# Defect-assisted (supercollision) cooling of Dirac electrons

## Premises and conventions

- A two-dimensional Dirac sheet has $H_0=\hbar v\,\boldsymbol\sigma\cdot\mathbf k$ in one valley. The other valley has the same spectrum. Spin and valley give 4 flavours.
- The Fermi energy is $\mu=\hbar v k_F>0$, and $k_BT_e\ll\mu$. The density of states at $\mu$ per area and **per flavour** is $\nu$.
- Longitudinal acoustic phonons have $\omega=sq$ with $s\ll v$. They couple through the unscreened scalar potential $D\,\nabla\cdot\mathbf u$. The areal mass density is $\rho_m$.
- Electrons are in equilibrium at $T_e$, phonons at $T_{ph}$. The Bose functions at these temperatures are $n_e(\omega)$ and $n_{ph}(\omega)$.
- Defects sit at uncorrelated random positions, act to lowest order, and scatter within a valley.
- $J$ is the net power per area passing from electrons to phonons. The sheet area is $S$.
- The Bloch–Grüneisen temperature is defined by $k_BT_{BG}=2\hbar s k_F$.

## Problem 1. Coupling constant and density of states

Express the squared phonon matrix element through $g=D/\sqrt{2\rho_m s^2}$, and find $\nu$.

**Solution.** A mode of wave vector $\mathbf q$ has the displacement amplitude $\sqrt{\hbar/(2\rho_m\omega S)}$. For a longitudinal mode the divergence multiplies it by $q$. Apart from spinor overlap and phonon occupation, the squared element is

$$\frac{D^2q^2\hbar}{2\rho_m\omega S}=\frac{D^2\hbar\omega}{2\rho_m s^2S}=\frac{g^2\hbar\omega}{S}.$$

One flavour has $k^2/4\pi$ states per area below wave number $k$. Differentiation with respect to $\hbar vk$ gives

$$\nu=\frac{k_F}{2\pi\hbar v}.$$

The four flavours together hold the density $n=k_F^2/\pi$.

## Problem 2. Amplitude for emission with the help of a defect

Electrons on the Fermi circle can change their wave number by at most $2k_F$. For $T_e\gg T_{BG}$ the thermal phonon wave number $k_BT_e/\hbar s$ is far larger, so a defect must take up the missing momentum. Find the amplitude for $q\gg k_F$ for

- a sublattice defect $V=u\,\delta(\mathbf r-\mathbf r_j)P_\pm$ with $P_\pm=(1\pm\sigma_z)/2$;
- a scalar defect $V=u_0\,\delta(\mathbf r-\mathbf r_j)$.

**Solution.** An electron goes from $\mathbf k$ to $\mathbf k'$ and emits $\mathbf q$. There are two orders:

1. emission first, with the virtual wave vector $\mathbf k-\mathbf q\approx-\mathbf q$;
2. defect first, with the virtual wave vector $\mathbf k'+\mathbf q\approx\mathbf q$.

The virtual energy $\hbar vq$ exceeds both $\mu$ and $\hbar\omega=(s/v)\hbar vq$ by a large factor. The propagator therefore becomes

$$G(\mathbf p)\simeq-(\hbar v\,\boldsymbol\sigma\cdot\mathbf p)^{-1}=-\frac{\boldsymbol\sigma\cdot\hat{\mathbf p}}{\hbar vp}.$$

With $\sigma_q=\boldsymbol\sigma\cdot\hat{\mathbf q}$ the two orders add, up to a phase, to

$$M=\frac{g\sqrt{\hbar\omega}\;u}{S^{3/2}\,\hbar vq}\,\langle\mathbf k'|P_\pm\sigma_q-\sigma_qP_\pm|\mathbf k\rangle .$$

For a scalar defect the unit matrix replaces $P_\pm$, and the commutator vanishes. Scalar defects thus give no emission at this order in $k_F/q$. For a sublattice defect

$$[P_\pm,\sigma_q]=\pm i\,\sigma_\perp,\qquad \sigma_\perp=\boldsymbol\sigma\cdot(\hat{\mathbf z}\times\hat{\mathbf q}).$$

Take spinors $(1,e^{i\varphi})/\sqrt2$ and let $\theta$ be the angle of $\mathbf q$. Then

$$|\langle\mathbf k'|\sigma_\perp|\mathbf k\rangle|^2=\sin^2\!\left(\frac{\varphi+\varphi'}2-\theta\right).$$

Its average over directions is $1/2$, so for one defect

$$\overline{|M|^2}=\frac{g^2\hbar\omega\,u^2}{2\hbar^2v^2q^2S^3}.$$

## Problem 3. Replace the defect strength by the mean free path

The sheet has $n_s$ sublattice defects per area, half of each sign, and $n_0$ scalar defects per area. Relate $n_su^2$ to the transport mean free path $\ell$.

**Solution.** The spinors give $|\langle\mathbf k'|P_\pm|\mathbf k\rangle|^2=1/4$ at every angle. Scattering is isotropic, and the transport rate equals the total rate:

$$\frac1{\tau_s}=\frac{2\pi}{\hbar}\,\nu\,\frac{n_su^2}{4}.$$

With $\ell_s=v\tau_s$ and $\nu$ from Problem 1,

$$k_F\ell_s=\frac{4\hbar^2v^2}{n_su^2}.$$

For scalar defects the overlap at scattering angle $\alpha$ is $\cos^2(\alpha/2)$. Weighted with $1-\cos\alpha$ it averages to $1/4$ as well, so

$$\frac1{\tau_0}=\frac{2\pi}{\hbar}\,\nu\,\frac{n_0u_0^2}{4}.$$

Rates of uncorrelated defects add: $1/\ell=1/\ell_s+1/\ell_0$. Let $w=\ell/\ell_s$ be the share of the sublattice defects in the transport rate. Then

$$n_su^2=\frac{4w\,\hbar^2v^2}{k_F\ell}.$$

Equal strengths, $n_su^2=n_0u_0^2$, mean $w=1/2$.

## Problem 4. Thermal factor

Sum emission and absorption over the electron energies for one phonon energy $\hbar\omega$.

**Solution.** Take $\nu$ constant near $\mu$. With the Fermi function $f$ at $T_e$,

$$\int d\varepsilon\,f(\varepsilon)[1-f(\varepsilon-\hbar\omega)]=\hbar\omega\,n_e,$$

$$\int d\varepsilon\,f(\varepsilon)[1-f(\varepsilon+\hbar\omega)]=\hbar\omega\,(n_e+1).$$

Emission carries the phonon factor $n_{ph}+1$, absorption $n_{ph}$. The difference is

$$\hbar\omega\,[n_e(n_{ph}+1)-(n_e+1)n_{ph}]=\hbar\omega\,(n_e-n_{ph}).$$

It vanishes for $T_e=T_{ph}$, as detailed balance requires.

## Problem 5. The cubic cooling law

Assemble $J$ for $T_e\gg T_{BG}$ and $T_e>T_{ph}$.

**Solution.** The defect removes the constraint of momentum conservation, so initial and final electron states each contribute a factor $\nu$. Fermi's golden rule, with $\hbar\omega$ as the energy per phonon, gives

$$J=4\,n_s\,\frac{2\pi}{\hbar}\,\nu^2\int\frac{d^2q}{(2\pi)^2}\;\frac{g^2\hbar\omega\,u^2}{2\hbar^2v^2q^2}\,(\hbar\omega)^2(n_e-n_{ph}).$$

The angular integral leaves

$$J=\frac{2\nu^2g^2n_su^2}{\hbar^3v^2}\int_0^\infty\frac{dq}{q}\,(\hbar\omega)^3(n_e-n_{ph}).$$

With $x=\hbar\omega/k_BT$ each temperature contributes

$$(k_BT)^3\int_0^\infty\frac{x^2\,dx}{e^x-1}=2\zeta(3)\,(k_BT)^3.$$

Insert $n_su^2$ from Problem 3:

$$\boxed{J=A\,(T_e^3-T_{ph}^3),\qquad A=16\,\zeta(3)\,w\,\frac{g^2\nu^2k_B^3}{\hbar\,k_F\ell}}$$

For $w=1/2$ the prefactor is $8\zeta(3)$ = 9.62. For $w=1$ it is twice as large.

*Lower limit.* The amplitude was derived for $q\gg k_F$, yet the integral starts at zero. Because $n_e-n_{ph}\le k_B(T_e-T_{ph})/\hbar\omega$, the range $q<2k_F$ adds to the integral at most

$$\tfrac12\,k_B^3\,T_{BG}^2\,(T_e-T_{ph}).$$

The full integral is at least $2\zeta(3)k_B^3T_e^2(T_e-T_{ph})$. The share of this range thus falls at least as fast as $(T_{BG}/T_e)^2$.

## Problem 6. Cooling without defects

Find the power $J_0$ for momentum-conserving emission, below and above $T_{BG}$.

**Solution.** Now $\mathbf k'=\mathbf k-\mathbf q$. Since $s\ll v$, both states lie on the Fermi circle as far as geometry is concerned. The overlap is $1-q^2/4k_F^2$. The angular average of the energy condition is

$$\big\langle\delta(\hbar v|\mathbf k-\mathbf q|-\hbar vk_F)\big\rangle=\frac{1}{\pi\hbar vq\sqrt{1-q^2/4k_F^2}}.$$

Their product with $\nu$ replaces the factor $\nu^2$ of Problem 5, and the squared coupling is $g^2\hbar\omega$:

$$J_0=\frac{4g^2\nu}{\pi\hbar^2v}\int_0^{2k_F}\!dq\,(\hbar\omega)^3\sqrt{1-\frac{q^2}{4k_F^2}}\;(n_e-n_{ph}).$$

**Both temperatures far below $T_{BG}$.** The root tends to 1, and the upper limit may go to infinity. With $\int_0^\infty x^3dx/(e^x-1)=\pi^4/15$,

$$J_0=\Sigma\,(T_e^4-T_{ph}^4),\qquad \Sigma=\frac{4\pi^3g^2\nu k_B^4}{15\,\hbar^3vs}.$$

Plane-wave electrons also require thermal phonons with $q\ell\gg1$.

**Both temperatures far above $T_{BG}$.** Here $n_e-n_{ph}\to k_B(T_e-T_{ph})/\hbar\omega$, and

$$\int_0^{2k_F}q^2\sqrt{1-q^2/4k_F^2}\,dq=\frac{\pi k_F^3}{2}.$$

With $k_F=2\pi\hbar v\nu$ the result is

$$J_0=B\,(T_e-T_{ph}),\qquad B=4\pi g^2\nu^2\hbar k_F^2s^2k_B.$$

The cutoff at $2k_F$ turns the fourth power into a linear law.

## Problem 7. Where does the cubic law take over?

Compare the two channels for a small difference between $T_e$ and $T_{ph}$, at $T\gg T_{BG}$.

**Solution.** Clean emission uses $q<2k_F$, assisted emission mostly $q\gg k_F$. The channels fill different phonon modes, and their powers add. The conductances per area are $3AT^2$ and $B$. They are equal at

$$T_\times=T_{BG}\sqrt{\frac{\pi\,k_F\ell}{48\,\zeta(3)\,w}}.$$

The coupling $g$ has dropped out. The condition $T\gg T_{BG}$ opens the phase space for the cubic law; dominance requires in addition $T>T_\times$. At fixed density and fixed $w$, $T_\times$ grows as $\sqrt{\ell}$.

## Problem 8. Cooling after a heating pulse

The phonons are much colder than the electrons. Find $T_e(t)$ from the initial value $T_i$ for the cubic and the quartic law.

**Solution.** The Sommerfeld heat capacity per area is

$$C=\gamma T_e,\qquad \gamma=\frac{4\pi^2}{3}\,\nu k_B^2.$$

*Cubic law*, for $T_e\gg T_\times$ and $T_e\gg T_{BG}$. From $\gamma T_e\dot T_e=-AT_e^3$,

$$T_e(t)=\frac{T_i}{1+AT_it/\gamma}.$$

For $t\gg\gamma/(AT_i)$, within this temperature range, $T_e$ falls as $1/t$.

*Quartic law*, for $T_e\ll T_{BG}$. From $\gamma T_e\dot T_e=-\Sigma T_e^4$,

$$T_e(t)=\frac{T_i}{\sqrt{1+2\Sigma T_i^2t/\gamma}}.$$

The late decay is $t^{-1/2}$, slower than $1/t$.

## Problem 9. Hot-electron bolometer

A model Dirac sheet absorbs radiation in its electrons, and its phonons stay at the bath temperature $T_0$. Heat leaves the electrons through the phonons; loss through the contacts is set to zero. Compare operation in a warm bath at 250 K with operation in a cold bath at 4 K.

Assumed parameters of the model:

| quantity | assumed value |
|---|---|
| $v$ | 10⁶ m/s |
| $s$ | 2 × 10⁴ m/s |
| $\rho_m$ | 8 × 10⁻⁷ kg/m² |
| $D$ | 20 eV |
| electron density $n$ | 10¹² cm⁻² |
| $\ell$ | 200 nm |
| share $w$ | 0.5 |
| side of the square sheet | 10000 nm |

Find the thermal conductance $G$, the time constant and the temperature rise at an absorbed power of 10⁻⁹ W.

**Solution.**

*Regimes.* The density gives $k_F=\sqrt{\pi n}$ = 0.177 nm⁻¹ and $k_F\ell$ = 35.4. Hence $T_{BG}$ = 54.2 K and $T_\times$ = 106 K.

- Warm bath: $T_0/T_{BG}$ = 4.62 and $\mu/k_BT_0$ = 5.42. The bath lies above $T_\times$, so assisted emission leads.
- Cold bath: $T_0/T_{BG}$ = 0.0739, and the phonon wave number $k_BT_0/\hbar s$ times $\ell$ is 5.24. The quartic law is used. The integral of Problem 6 with its root and cutoff gives 0.915 times the quartic conductance.

*Coefficients.* The formulas give

- $A$ = 0.00777 W m⁻² K⁻³,
- $B$ = 264 W m⁻² K⁻¹,
- $\Sigma$ = 0.0550 W m⁻² K⁻⁴.

*Conductance.* For small heating

$$G_{\rm warm}=S\,(3AT_0^2+B),\qquad G_{\rm cold}=4S\,\Sigma T_0^3.$$

The share of assisted emission in $G_{\rm warm}$ is 0.847.

*Time constant.* Linearising the heat balance gives $\tau=S\gamma T_0/G$.

*Temperature rise.* In the warm bath the rise is $P/G_{\rm warm}$. In the cold bath the quartic law is solved for $T_e$:

$$T_e=\left(T_0^4+\frac{P}{S\Sigma}\right)^{1/4}.$$

| | warm bath | cold bath |
|---|---|---|
| $G$ (W/K) | 1.72 × 10⁻⁷ | 1.41 × 10⁻⁹ |
| $\tau$ (s) | 9.75 × 10⁻¹¹ | 1.91 × 10⁻¹⁰ |
| rise of $T_e$ (K) | 0.00581 | 0.575 |

*Comparison.* The cold detector has the smaller conductance and the larger temperature rise. The warm detector has the shorter time constant.

Continuing the quartic law to the warm bath would give a conductance 2000 times the value found here. It would count phonons beyond $2k_F$ as if electrons could emit them without a defect.

The conductance per area for small heating is plotted against temperature from the cold to the warm bath, with $n$ = 10¹² cm⁻², $\ell$ = 200 nm, $w$ = 0.5 and the other parameters of the table held fixed. The full integral for clean emission leaves the quartic law and levels off above $T_{BG}$, and the assisted conductance overtakes it close to $T_\times$. The assisted line is justified only for $T\gg T_{BG}$; its part at lower temperatures is a mere continuation of the formula.

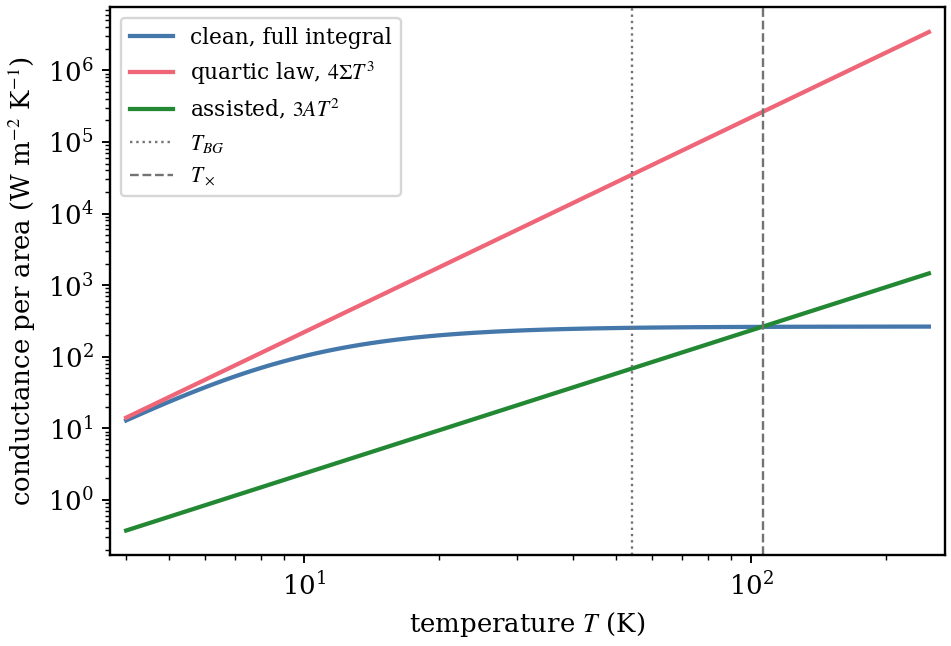

The power laws also set the response to strong heating. For $T_e\gg T_0$, the cubic law gives $T_e\propto P^{1/3}$ where its premises and $T_e\gg T_\times$ hold. The quartic law gives $T_e\propto P^{1/4}$ where $T_e\ll T_{BG}$. Under assisted cooling alone $\tau=\gamma/(3AT_0)$, and under quartic cooling $\tau=\gamma/(4\Sigma T_0^2)$.